## Parabolic bands and the largest kurtosis of a hot–cold mixture

### Premises and conventions

- Energy $\varepsilon\ge 0$ is kinetic and counted from the band edge.
- A number fraction $p$ of the carriers is hot ($T_h$), the rest is cold ($T_c<T_h$).
- Each population is non-degenerate with occupation $\propto e^{-\varepsilon/k_BT_i}$. Since $\varepsilon(\mathbf k)=\varepsilon(-\mathbf k)$, its drift is zero.
- $T_i$ is the parameter in this exponent. It is held fixed when the band changes.
- Kurtosis: $b=\dfrac35\,\dfrac{\langle\varepsilon^2\rangle}{\langle\varepsilon\rangle^2}$.

The single-temperature closure considered here sets $\langle\varepsilon^2\rangle=\tfrac53\langle\varepsilon\rangle^2$, that is $b=1$. The part of $\langle\varepsilon^2\rangle$ that it misses, divided by the closure value, is $b-1$.

The assumption under study is the parabolic band.

### Maximum for any band

Write $E_i=\langle\varepsilon\rangle_i$ and $Q_i=\langle\varepsilon^2\rangle_i$ for the separate populations, $\Delta E=E_h-E_c>0$ and $\Delta Q=Q_h-Q_c>0$. Averages over the mixture are linear in $p$:

$$b(p)=\frac35\,\frac{Q_c+p\,\Delta Q}{(E_c+p\,\Delta E)^2}.$$

The sign of $b'(p)$ is that of

$$\Delta Q\,(E_c+p\Delta E)-2\Delta E\,(Q_c+p\Delta Q)=\Delta Q\,E_c-2\Delta E\,Q_c-p\,\Delta E\,\Delta Q .$$

This falls linearly with $p$. If its zero lies in $0<p<1$, that zero is the maximum:

$$p_*=\frac{E_c}{\Delta E}-\frac{2Q_c}{\Delta Q},\qquad
b_*=\frac{3\,(\Delta Q)^2}{20\,\Delta E\,(Q_hE_c-Q_cE_h)}. \tag{1}$$

No dispersion relation has been used yet.

### Where parabolicity enters

A parabolic band in three dimensions has density of states $g\propto\sqrt\varepsilon$. With $x=\varepsilon/k_BT$, Gamma-function integrals give $\langle x\rangle=\tfrac32$ and $\langle x^2\rangle=\tfrac{15}4$, so

$$E_i=\tfrac32k_BT_i,\qquad Q_i=\tfrac{15}4(k_BT_i)^2. \tag{2}$$

Equation (2) contains two separate statements:

1. each population alone has $b=1$;
2. its mean energy is proportional to its temperature.

Inserting (2) in $b(p)$ gives

$$b(p)=\frac{pT_h^2+(1-p)T_c^2}{[pT_h+(1-p)T_c]^2},\qquad
b'(p)=\frac{(T_h-T_c)^2\,[T_c-p(T_h+T_c)]}{[pT_h+(1-p)T_c]^3}.$$

Hence

$$p_0=\frac{T_c}{T_h+T_c},\qquad b_0=\frac{(T_h+T_c)^2}{4T_hT_c},\qquad b_0-1=\frac{(T_h-T_c)^2}{4T_hT_c}. \tag{3}$$

### Dropping it: density of states

Take the Kane dispersion with one non-parabolicity parameter $\alpha\ge0$ for both populations, continued to all energies:

$$\varepsilon(1+\alpha\varepsilon)=\frac{\hbar^2k^2}{2m}.$$

The number of states below $\varepsilon$ is proportional to $k^3\propto[\varepsilon(1+\alpha\varepsilon)]^{3/2}$. Its derivative is

$$g(\varepsilon)\propto\sqrt{\varepsilon(1+\alpha\varepsilon)}\;(1+2\alpha\varepsilon).$$

The mass sits in the prefactor and cancels from every average. For ellipsoidal valleys, rescaling the components of $\mathbf k$ leads to the same $g$ up to a prefactor.

Let $a=\alpha k_BT$ and $y=ax$. Relative to the parabolic case, $g$ carries the factor

$$f(y)=\sqrt{1+y}\,(1+2y),\qquad f(0)=1,\quad f'(0)=\tfrac52,\quad f''(y)=\frac{7+6y}{4(1+y)^{3/2}} .$$

For $y\ge0$, $0<f''\le\tfrac74$. Therefore

$$0\le f(y)-1-\tfrac52y\le\tfrac78y^2 ,$$

and after integration against $x^{n+1/2}e^{-x}$ the remainder is of order $a^2$.

### First-order moments

Parabolic averages, marked by the subscript 0, obey $\langle x^{n+1}\rangle_0=(n+\tfrac32)\langle x^n\rangle_0$. The factor $1+\tfrac52ax$ then gives

$$\langle x^n\rangle=\langle x^n\rangle_0\,\frac{1+\tfrac52a\,(n+\tfrac32)}{1+\tfrac52a\cdot\tfrac32}+O(a^2)
=\langle x^n\rangle_0\left(1+\tfrac52\,n\,a\right)+O(a^2).$$

For $n=1$ and $n=2$:

$$E_i=\tfrac32k_BT_i\left(1+\tfrac52\alpha k_BT_i\right),\qquad Q_i=\tfrac{15}4(k_BT_i)^2\left(1+5\alpha k_BT_i\right),$$

both up to $O(\alpha^2)$. Define

$$\theta_i=T_i\left(1+\tfrac52\alpha k_BT_i\right).$$

Then $E_i=\tfrac32k_B\theta_i$ and $Q_i=\tfrac{15}4(k_B\theta_i)^2$ to first order. Statement 1 survives at this order. Statement 2 fails.

### Corrected maximum

To first order the mixture is a parabolic one with temperatures $\theta_h$ and $\theta_c$. By (1),

$$b_*=\frac{(\theta_h+\theta_c)^2}{4\theta_h\theta_c}+O(\alpha^2).$$

With $r=T_h/T_c$, $b_0=\tfrac14(r+2+1/r)$ and $db_0/d\ln r=\tfrac14(r-1/r)$. The band shifts $\ln r$ by $\tfrac52\alpha k_B(T_h-T_c)$. The product is

$$\delta b=\frac58\,\alpha k_B\,\frac{(T_h-T_c)^2(T_h+T_c)}{T_hT_c}. \tag{4}$$

Division by $b_0-1$ from (3) leaves

$$\boxed{\;b_*-1=\frac{(T_h-T_c)^2}{4T_hT_c}\left[1+\tfrac52\,\alpha k_B(T_h+T_c)\right]+O(\alpha^2)\;}\tag{5}$$

The hot fraction at the maximum moves to

$$p_*=\frac{T_c}{T_h+T_c}-\frac52\,\alpha k_B\,\frac{(T_h-T_c)\,T_hT_c}{(T_h+T_c)^2}+O(\alpha^2). \tag{6}$$

Consequences:

- For $\alpha>0$ the first-order correction is positive. The parabolic $b_0$ is then no upper bound for sufficiently small $\alpha$.
- As $T_h\to T_c$ the excess $b_0-1$ vanishes, while the coefficient in (5) tends to $5\alpha k_BT_c$.

### Second route to (4)

At a maximum $b'(p)=0$, so to first order $p$ may stay at $p_0$. There

$$p_0T_h=(1-p_0)T_c ,$$

so in the parabolic band the two populations hold equal shares of the energy. Their shares of $\langle\varepsilon^2\rangle$ are $T_h/(T_h+T_c)$ and $T_c/(T_h+T_c)$. Weighting the corrections with these shares:

$$\delta\ln\langle\varepsilon^2\rangle=5\alpha k_B\frac{T_h^2+T_c^2}{T_h+T_c},\qquad
\delta\ln\langle\varepsilon\rangle=\tfrac54\alpha k_B(T_h+T_c).$$

$$\delta\ln b=\delta\ln\langle\varepsilon^2\rangle-2\,\delta\ln\langle\varepsilon\rangle=\frac52\,\alpha k_B\frac{(T_h-T_c)^2}{T_h+T_c}.$$

Multiplication by $b_0$ returns (4). The hot population has the larger share of the second moment than of the energy, and it also has the larger relative correction. This makes $\delta b$ positive.

### Size in a cold collector

Model of a silicon collector: resident electrons at 77 K, incoming electrons at 1000 K, and an assumed $\alpha$ of 0.5 eV⁻¹. The numbers that depend on $\alpha$ belong to this model.

The expansion parameters $\alpha k_BT_i$ are 0.0431 (hot) and 0.00332 (cold). The relative correction to the excess, $\tfrac52\alpha k_B(T_h+T_c)$, is 0.116.

The last column uses the full Kane density of states: the moments are integrated numerically and inserted in (1).

| Quantity | Parabolic | First order | Full Kane |
|---|---|---|---|
| Hot fraction at maximum | 0.0715 | 0.0649 | 0.0659 |
| Largest $b$ | 3.77 | 4.09 | 4.03 |
| Excess $b-1$ | 2.77 | 3.09 | 3.03 |

- First-order correction to the maximum: $\delta b$ = 0.321.
- Full correction: 0.268. It has the same sign and is smaller than the first-order value.
- The parabolic maximum is exceeded in this model.

The first-order maximum $b_0+\delta b$ is compared with the full Kane maximum as $\alpha$ varies, with the exponent temperatures held at 1000 K and 77 K. Both start at the parabolic value and rise above it. The full result bends away below the first-order line, and the gap widens with $\alpha$.

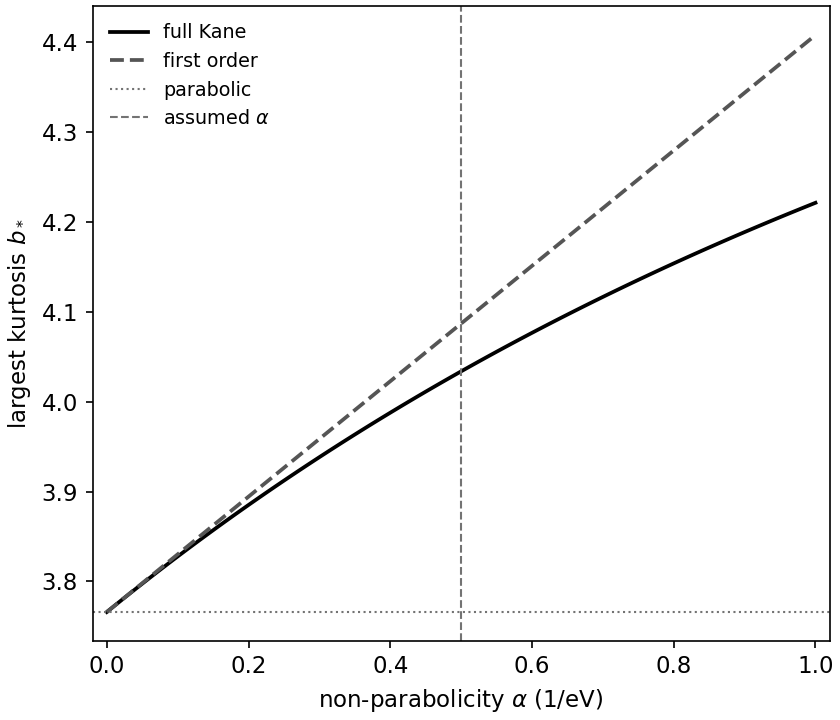

Equation (5) also turns a tolerance into a condition on the band. If the relative first-order correction to $b_0-1$ may be at most $\eta$, then

$$\alpha\le\frac{2\eta}{5k_B(T_h+T_c)} .$$

For a chosen $\eta$ of 0.1 and the two temperatures above, the limit is 0.431 eV⁻¹. The assumed $\alpha$ lies above it.

### The correction depends on the meaning of temperature

Define instead an energy temperature for each population, $T_i^E=2E_i/(3k_B)$. To first order $T_i^E=\theta_i$, so

$$b_*=\frac{(T_h^E+T_c^E)^2}{4T_h^ET_c^E}+O(\alpha^2).$$

In these variables formula (3) has no first-order correction. What remains comes from the failure of statement 1 at second order. To find it, keep the next term of the density of states, $f=1+\tfrac52y+\tfrac78y^2+O(y^3)$:

$$\langle x\rangle=\tfrac32\left(1+\tfrac52a-5a^2\right),\qquad
\langle x^2\rangle=\tfrac{15}4\left(1+5a-\tfrac{33}4a^2\right),$$

up to $O(a^3)$. Since $(1+\tfrac52a-5a^2)^2=1+5a-\tfrac{15}4a^2+O(a^3)$, a single population has

$$b=1-\tfrac92a^2+O(a^3). \tag{7}$$

In the model:

- The exponent temperatures of 1000 K and 77 K correspond to energy temperatures of 1099 K and 77.6 K.
- Formula (3) with these energy temperatures gives 4.06, against the full value 4.03.
- The hot population alone has $b$ = 0.994 by full integration, below 1 as (7) indicates.

A bound computed from (3) therefore needs a stated temperature. With exponent temperatures it needs the factor in (5). With energy temperatures that factor is already contained in $T_h^E$ and $T_c^E$ to first order, and must not be applied again.